**Lecturer.** Start with the quantity to be estimated. The orbitals are real and the determinants orthonormal. Indices $i,j$ label determinants of the variational space, and $a$ labels determinants outside it. The variational state has normalised coefficients $c_i$ and energy $E_{\rm var}$. The Epstein–Nesbet second-order energy is

$$E_{\rm PT2}=\sum_a\frac{X_a^2}{\Delta_a},\qquad X_a=\sum_i x_{ai},\quad x_{ai}=H_{ai}c_i,\quad \Delta_a=E_{\rm var}-H_{aa}.$$

I assume $\Delta_a<0$ for every $a$. We draw $N_d\ge 2$ variational determinants independently, with replacement. Determinant $i$ has probability $p_i>0$ per draw, and $w_i$ counts how often it was drawn. $E_{\rm var}$, $c_i$ and $p_i$ stay fixed while we sample.

**Student.** Then estimate each $X_a$ from the sample and square it. Why should that take more than one line?

**Lecturer.** Let the moments of the counts answer.

## Problem 1: Moments of the counts

*Find $\langle w_i\rangle$, $\langle w_i^2\rangle$, and $\langle w_iw_j\rangle$ for $i\ne j$.*

**Solution.**

**Lecturer.** Write $w_i=\sum_s \theta_{si}$, where $\theta_{si}=1$ if draw $s$ gives $i$ and $0$ otherwise. Then $\langle w_i\rangle=N_dp_i$. In a product of two counts, separate equal draws from different draws:

$$w_iw_j=\sum_s\theta_{si}\theta_{sj}+\sum_{s\ne t}\theta_{si}\theta_{tj}.$$

One draw cannot give two different determinants, so the first sum vanishes for $i\ne j$. For $i=j$ it equals $w_i$, because $\theta_{si}^2=\theta_{si}$. The second sum has $N_d(N_d-1)$ terms, each with mean $p_ip_j$. Therefore

$$\langle w_iw_j\rangle=N_d(N_d-1)p_ip_j\quad(i\neq j),$$
$$\langle w_i^2\rangle=N_dp_i+N_d(N_d-1)p_i^2.$$

**Student.** So the square of a count has an extra piece, $N_dp_i$.

**Lecturer.** That piece spoils your one-line estimator.

## Problem 2: The bias of the plain square

*Let $y_{ai}=w_ix_{ai}/p_i$. Show that $\sum_i y_{ai}/N_d$ is unbiased for $X_a$, and find the bias of its square.*

**Solution.**

**Lecturer.** The first claim follows from $\langle w_i\rangle=N_dp_i$. For the square, insert the second moments:

$$\Big\langle\Big(\sum_i y_{ai}\Big)^2\Big\rangle=N_d(N_d-1)X_a^2+N_dS_a,\qquad S_a=\sum_i\frac{x_{ai}^2}{p_i}.$$

Division by $N_d^2$ gives

$$\frac{1}{N_d^2}\Big\langle\Big(\sum_i y_{ai}\Big)^2\Big\rangle=X_a^2+\frac{S_a-X_a^2}{N_d}.$$

**Student.** Could the bias have either sign and cancel when I sum over $a$?

**Lecturer.** No. The Cauchy–Schwarz inequality with $\sum_ip_i=1$ gives

$$X_a^2=\Big(\sum_i\sqrt{p_i}\,\frac{x_{ai}}{\sqrt{p_i}}\Big)^2\le S_a.$$

With $\Delta_a<0$, no external determinant contributes a positive energy bias.

**Student.** I could average over many batches.

**Lecturer.** Averaging independent batches at fixed $N_d$ reduces the scatter around the mean. The mean itself keeps the bias $(S_a-X_a^2)/N_d$, so we have to change the estimator.

## Problem 3: The unbiased estimator

*Construct an estimator of $E_{\rm PT2}$ whose mean is correct for every $N_d\ge2$.*

**Solution.**

**Lecturer.** Split the target before sampling:

$$X_a^2=\sum_{i\ne j}x_{ai}x_{aj}+\sum_i x_{ai}^2.$$

The two parts need different normalisations. Problem 1 supplies both:

$$X_a^2=\Big\langle\frac{1}{N_d(N_d-1)}\sum_{i\ne j}\frac{w_iw_j}{p_ip_j}x_{ai}x_{aj}+\frac1{N_d}\sum_i\frac{w_i}{p_i}x_{ai}^2\Big\rangle.$$

The double sum is $(\sum_iy_{ai})^2-\sum_iy_{ai}^2$. For a drawn determinant,

$$(N_d-1)\frac{w_i}{p_i}x_{ai}^2=\frac{p_i(N_d-1)}{w_i}\,y_{ai}^2.$$

Collecting the terms over the common denominator gives the bracket

$$B_a=\Big(\sum_i y_{ai}\Big)^2+\sum_i\Big(\frac{p_i(N_d-1)}{w_i}-1\Big)y_{ai}^2,$$

and the energy estimator

$$\boxed{\hat E=\frac{1}{N_d(N_d-1)}\sum_a\frac{B_a}{\Delta_a},\qquad \langle\hat E\rangle=E_{\rm PT2}.}$$

**Student.** If a determinant was not drawn, you divide by $w_i=0$.

**Lecturer.** The sums in $B_a$ run over drawn determinants. In the form before the rewriting, an undrawn determinant contributes zero, so leaving it out changes nothing.

**Student.** And the denominator $\Delta_a$? The average of a ratio need not be the ratio of the averages.

**Lecturer.** Here $\Delta_a$ does not depend on the sample. It is a constant factor and passes through the average.

## Problem 4: Adding a deterministic part

*For a threshold $\epsilon\ge0$, keep $x_{ai}$ if $|x_{ai}|>\epsilon$ and replace it by zero otherwise. Call the resulting energy $E(\epsilon)$ and its estimator $\hat E(\epsilon)$. For $\epsilon_d>\epsilon$, combine a deterministic $E(\epsilon_d)$ with sampling. What cancels?*

**Solution.**

**Lecturer.** Use the same draws in both estimators:

$$\boxed{\hat E_{\rm semi}=E(\epsilon_d)+\hat E(\epsilon)-\hat E(\epsilon_d).}$$

Problem 3 applies to each set of retained terms, so

$$\langle\hat E_{\rm semi}\rangle=E(\epsilon_d)+E(\epsilon)-E(\epsilon_d)=E(\epsilon).$$

At $\epsilon=0$ this is $E_{\rm PT2}$.

**Student.** So the large terms no longer produce any noise.

**Lecturer.** Check that claim. Write the terms retained at $\epsilon$ as $x_{ai}=L_{ai}+S_{ai}$. The large part $L_{ai}$ is the one retained at $\epsilon_d$, and $S_{ai}$ is the rest. For a given pair $(a,i)$ at least one of them is zero, so $L_{ai}S_{ai}=0$. Subtracting the brackets gives

$$B_a(\epsilon)-B_a(\epsilon_d)=\sum_{i\ne j}\frac{w_iw_j}{p_ip_j}\big(2L_{ai}S_{aj}+S_{ai}S_{aj}\big)+(N_d-1)\sum_i\frac{w_i}{p_i}S_{ai}^2.$$

**Student.** There is still an $L$ in it.

**Lecturer.** Yes. Products of two large terms cancel in every sample, while products of a large and a small term remain. If all retained terms of a determinant $a$ are large, its noise vanishes completely.

**Student.** Would independent samples for the two estimators also be unbiased?

**Lecturer.** They would, but then their variances add. The cancellation sample by sample requires common draws.

## Problem 5: The variance of one batch

*Find the variance of $\hat E$ for any $N_d\ge2$.*

**Solution.**

**Lecturer.** Put the sum over external determinants into a matrix,

$$Q_{ij}=\sum_a\frac{x_{ai}x_{aj}}{\Delta_a}.$$

Return from counts to draws, with $i_s$ the determinant found in draw $s$. The estimator becomes an average over pairs of draws:

$$\hat E=\frac1{N_d(N_d-1)}\sum_{s\ne t}k(i_s,i_t),$$
$$k(i,j)=(1-\delta_{ij})\frac{Q_{ij}}{p_ip_j}+\frac12\Big(\frac{Q_{ii}}{p_i}+\frac{Q_{jj}}{p_j}\Big).$$

**Student.** Where does the half come from?

**Lecturer.** Each draw occurs in $2(N_d-1)$ ordered pairs. With the half, its diagonal term enters $N_d-1$ times, which leaves the required $1/N_d$ after normalisation.

Let $\mu=\sum_{ij}p_ip_jk(i,j)$ and $g_i=\sum_jp_jk(i,j)$. Two pairs with no common draw are independent. Two pairs sharing one draw have covariance $\zeta_1$, and one pair has variance $\zeta_2$:

$$\zeta_1=\sum_ip_ig_i^2-\mu^2,\qquad \zeta_2=\sum_{ij}p_ip_jk(i,j)^2-\mu^2.$$

There are $N_d(N_d-1)/2$ unordered pairs. Each shares one draw with $2(N_d-2)$ others. Hence

$$\operatorname{Var}\hat E=\frac{4(N_d-2)\zeta_1+2\zeta_2}{N_d(N_d-1)}.$$

**Student.** Do I need a new derivation for the semistochastic version?

**Lecturer.** No. The kernel $k$ is linear in $Q$. Replace $Q$ by $Q(\epsilon)-Q(\epsilon_d)$ and use the same formula. The added constant $E(\epsilon_d)$ has no variance.

## Problem 6: Disilane in a double-zeta basis

*Disilane, Si₂H₆, has 14 valence electrons. Take two functions for each valence atomic orbital, with the silicon cores frozen, and equal numbers of spin-up and spin-down electrons. Bound the memory for one batch. Then apply the estimator to a small model block and find the statistical error.*

**Solution.**

**Lecturer.** Each silicon atom supplies four valence atomic orbitals and each hydrogen atom one. Doubling them gives $2(2\cdot4+6)$, or 28, spatial orbitals. Each spin has $n$ = 7 occupied and $v$ = 21 empty orbitals. The number of determinants is $\binom{n+v}{n}^2$ = 1.40 × 10¹².

The Hamiltonian is taken as spin-free, with one- and two-electron operators. One determinant therefore connects to at most

$$K=2nv+(nv)^2+2\binom n2\binom v2$$

others, which is 30723. For an assumed variational space of 10⁶ determinants, the full list of external determinants is bounded by 3.07 × 10¹⁰ entries. A batch of 10 draws contains at most that many distinct determinants, so its list is bounded by 3.07 × 10⁵ entries.

**Student.** That settles the memory. What about the noise?

**Lecturer.** For that I use a model block with four variational and three external determinants. All its coefficients, couplings and denominators are assumed, so the energies below belong to the model. The probabilities are $p_i=|c_i|/\sum_j|c_j|$.

| | $i=1$ | $i=2$ | $i=3$ | $i=4$ | $\Delta_a$ (eV) |
|---|---|---|---|---|---|
| $c_i$ | 0.9 | -0.3 | -0.3 | 0.1 | |
| $p_i$ | 0.5625 | 0.1875 | 0.1875 | 0.0625 | |
| $H_{1i}$ (eV) | 0.8 | 0.5 | 0 | 0 | -20.0 |
| $H_{2i}$ (eV) | 0.6 | 0 | -0.4 | 0.3 | -25.0 |
| $H_{3i}$ (eV) | 0 | 0.3 | 0.2 | 0.4 | -30.0 |

Take $\epsilon=0$ and an assumed $\epsilon_d$ of 0.1 eV. Both nonzero terms of $a=1$ are large. For $a=2$, the terms from $i=1$ and $i=3$ are large and the one from $i=4$ is small. All terms of $a=3$ are small. Direct summation gives

- $E_{\rm PT2}$ = −35.69 meV;
- $E(\epsilon_d)$ = −33.67 meV.

**Student.** Show me one actual batch.

**Lecturer.** Suppose the draws give the made-up counts $w=(6,2,1,1)$. Their sum is 10. Inserting them into the boxed formulas gives

- $\hat E(0)$ = −34.07 meV;
- $\hat E(\epsilon_d)$ = −31.22 meV;
- $\hat E_{\rm semi}$ = −36.52 meV.

**Student.** One batch proves nothing about the noise.

**Lecturer.** Agreed, so use the variance from Problem 5, which covers all possible batches. The last column is the number of independent batches $M=\sigma^2/\tau^2$ needed for a standard error $\tau$ of 0.1 meV, to be rounded up to an integer.

| Estimator | $\sigma$ for one batch (meV) | $M$ |
|---|---|---|
| fully stochastic, $\hat E(0)$ | 13.2 | 1.74 × 10⁴ |
| semistochastic, common draws | 1.52 | 230 |
| semistochastic, independent draws | 18.7 | 3.51 × 10⁴ |

**Student.** With independent draws the correction makes things worse than no correction.

**Lecturer.** In that case you add the variance of $\hat E(\epsilon_d)$ and cancel nothing. With common draws, the standard deviation in this model falls by a factor of 8.70 relative to the fully stochastic estimator.

Common draws give the smallest standard deviation at every batch size shown, and independent draws give the largest. The curves are $\sigma$ for one batch of the model block against $N_d$, with the block and its probabilities held fixed, $\epsilon=0$ and $\epsilon_d$ = 0.1 eV.

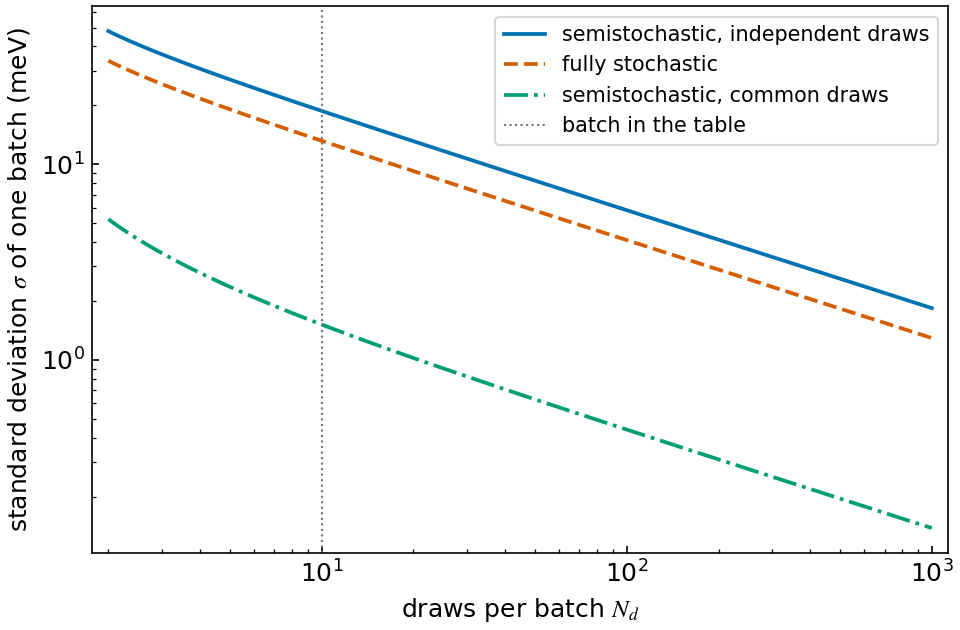

**Student.** And what is left comes from $a=2$ and $a=3$?

**Lecturer.** Yes. For $a=1$ the two brackets are identical in every batch. For $a=2$ the products of large and small terms survive, together with the square of the small term. For $a=3$ the whole contribution is still sampled. The mean of $\hat E_{\rm semi}$ is nevertheless the full $E_{\rm PT2}$ of the block.